## Widening of a cavity by in-plane mask misalignment

A rectangular mask opening of length $L$ and width $W<L$ lies on (100) silicon. Its long edges make an angle $\delta$, with $0\le\delta\le 90^\circ$, with an in-plane ⟨110⟩ direction. Rotation in the opposite sense gives the mirror image and the same dimensions. The $x$ axis runs along this ⟨110⟩ direction, the $y$ axis along the ⟨110⟩ direction perpendicular to it, and the origin is the centre of the opening. The sought quantities are the final extents of the cavity in the mask plane, $W'$ along $y$ and $L'$ along $x$.

The model rests on four premises.

1. The {111} planes are barriers: silicon that lies behind a complete {111} plane and under the mask is not removed.
2. Every other exposed surface etches, and so does every silicon corner that protrudes into the cavity.
3. The mask neither etches nor breaks nor lifts.
4. The wafer is thicker than the final cavity is deep, and etching continues until the shape is stationary.

The numerical case is a slot with $L=$ 500 µm and $W=$ 50 µm. The mask is aligned exactly to the wafer flat, and the flat is specified to within 1° of ⟨110⟩. The angle used is the limit of this specification, $\delta=$ 1°.

### A wrong attempt

> **This derivation is wrong, and so is its answer.**
>
> The {111} walls meet the (100) surface along ⟨110⟩, so the final long walls run along $x$. A long edge of the opening is tilted by $\delta$ and therefore climbs by $L\sin\delta$ in the $y$ direction from one end to the other. The wall beneath it must retreat to the outermost end of the edge, which is a retreat of $L\sin\delta$.
>
> The opposite long edge has the same length and tilt, so its wall also retreats by $L\sin\delta$. The aligned part of the width is $W\cos\delta$. Adding the two retreats gives
>
> $$W'_{\text{wrong}}=W\cos\delta+2L\sin\delta .$$
>
> The same reasoning for the short edges gives
>
> $$L'_{\text{wrong}}=L\cos\delta+2W\sin\delta .$$
>
> For the slot, the width comes out as 67.4 µm.

### The symptom

Set $\delta=90^\circ$. The long edges then lie along $y$, which is also a ⟨110⟩ direction, so the slot is aligned again. All its edges already coincide with the surface traces of {111} planes, and its extent along $y$ must remain $L$. The attempt gives

$$W'_{\text{wrong}}(90^\circ)=2L .$$

An aligned slot would have doubled its length by etching through barriers.

### The faulty line

The faulty line is "Adding the two retreats", because it adds them to the wrong starting distance. Each retreat of $L\sin\delta$ is measured from the *innermost* end of its own edge. These two innermost ends lie at opposite ends of the slot, and their separation along $y$ is not $W\cos\delta$.

The upper long edge runs between the heights

$$y=\tfrac12 W\cos\delta-\tfrac12 L\sin\delta
\quad\text{and}\quad
y=\tfrac12 W\cos\delta+\tfrac12 L\sin\delta ,$$

and the lower one between

$$y=-\tfrac12 W\cos\delta-\tfrac12 L\sin\delta
\quad\text{and}\quad
y=-\tfrac12 W\cos\delta+\tfrac12 L\sin\delta .$$

The height of the innermost end of the upper edge minus that of the innermost end of the lower edge is

$$W\cos\delta-L\sin\delta .$$

Two full retreats added to this distance give

$$\left(W\cos\delta-L\sin\delta\right)+2L\sin\delta=W\cos\delta+L\sin\delta .$$

Equivalently, the distance $W\cos\delta$ separates the *midpoints* of the long edges along $y$. Measured from its midpoint, each edge extends outward by $\tfrac12L\sin\delta$, so both sides together contribute $L\sin\delta$ once.

### The mended derivation

**Shape of the final outline.** By premise 2, a stationary cavity has {111} walls and no protruding silicon corners. Its outline in the mask plane is therefore a convex polygon with ⟨110⟩ sides. The two in-plane ⟨110⟩ directions are perpendicular, so this polygon is a rectangle with sides along $x$ and $y$.

**Size of the final outline.** Let $R$ be the smallest rectangle with sides along $x$ and $y$ that contains the opening. The final outline contains the opening and has sides along the same axes, so it contains $R$. Conversely, a {111} plane descends from each side of $R$, sloping inward beneath the opening. The silicon outside these planes is protected by premise 1, so the outline cannot extend beyond $R$. The final outline is therefore $R$ itself.

**Extents of $R$.** The four corners of the opening follow from the sign choices $s=\pm1$ and $t=\pm1$:

$$x=\tfrac12\left(sL\cos\delta-tW\sin\delta\right),\qquad
y=\tfrac12\left(sL\sin\delta+tW\cos\delta\right).$$

For $0\le\delta\le90^\circ$ the sine and cosine are non-negative. The largest $y$ belongs to $s=t=1$ and the smallest to $s=t=-1$. The largest $x$ belongs to $s=1,\ t=-1$ and the smallest to $s=-1,\ t=1$. The differences are

$$\boxed{W'=W\cos\delta+L\sin\delta,\qquad L'=L\cos\delta+W\sin\delta .}$$

At $\delta=0$ these give $W'=W$ and $L'=L$. At $\delta=90^\circ$ they give $W'=L$ and $L'=W$, as the aligned slot requires.

The final width along $y$ is plotted against $\delta$ for the slot with $L=$ 500 µm and $W=$ 50 µm, from the mended formula and from the wrong attempt. Both curves start at $W$, but they separate as soon as the slot is turned. At the right-hand end the correct width has come back to $L$, while the wrong one stands at $2L$.

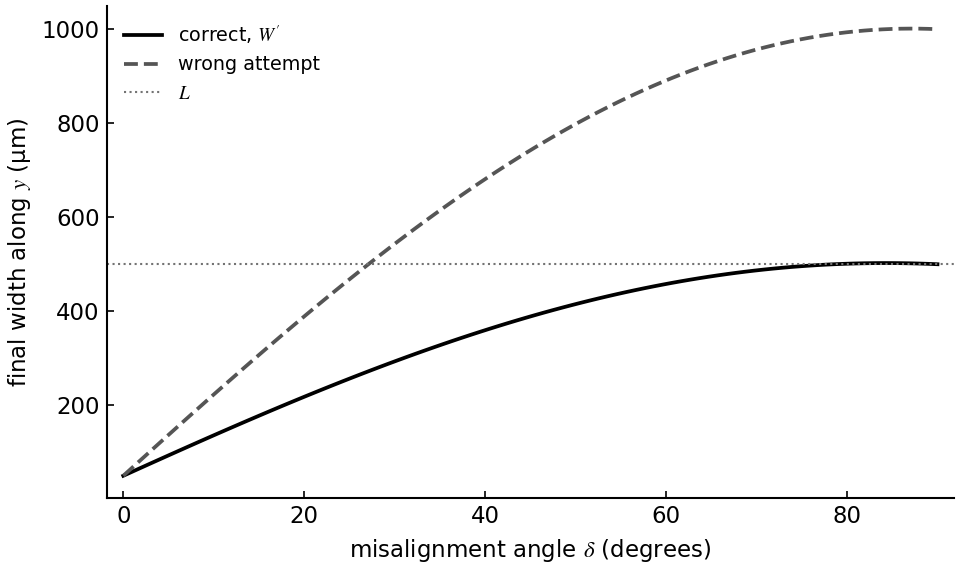

**Depth.** The angle $\theta$ between a {111} wall and the (100) surface satisfies $\cos\theta=1/\sqrt3$, so $\tan\theta=\sqrt2$. When $W'<L'$, the two long walls meet first, at the depth

$$D=\tfrac12W'\tan\theta=\frac{W'}{\sqrt2}.$$

Misalignment thus deepens the finished groove in the same proportion as it widens it.

### Size of the error

The derivative

$$\frac{dW'}{d\delta}=L\cos\delta-W\sin\delta$$

is positive as long as $\tan\delta<L/W$. This holds throughout the specified range, so the limit of 1° gives the greatest width. The results there are as follows.

| Quantity | Correct (µm) | Wrong attempt (µm) |
|---|---:|---:|
| Final width | 58.72 | 67.44 |
| Widening, final width minus $W$ | 8.72 | 17.44 |
| Final length | 500.80 | 501.67 |
| Groove depth | 41.52 | 47.69 |

The error in the width is

$$W'_{\text{wrong}}-W'=L\sin\delta,$$

which is 8.73 µm, or 14.9 % of the correct final width. The error in the length is $W\sin\delta$, or 0.873 µm. The depth inherits the width error divided by $\sqrt2$, which is 6.17 µm.

The correct widening is

$$W'-W=L\sin\delta-W(1-\cos\delta).$$

The last term, 0.00762 µm here, is the shortening of the projected width. It appears in both versions, so the wrong widening is 2.001 times the correct one: the slip doubles the term $L\sin\delta$, while the projection term stays single.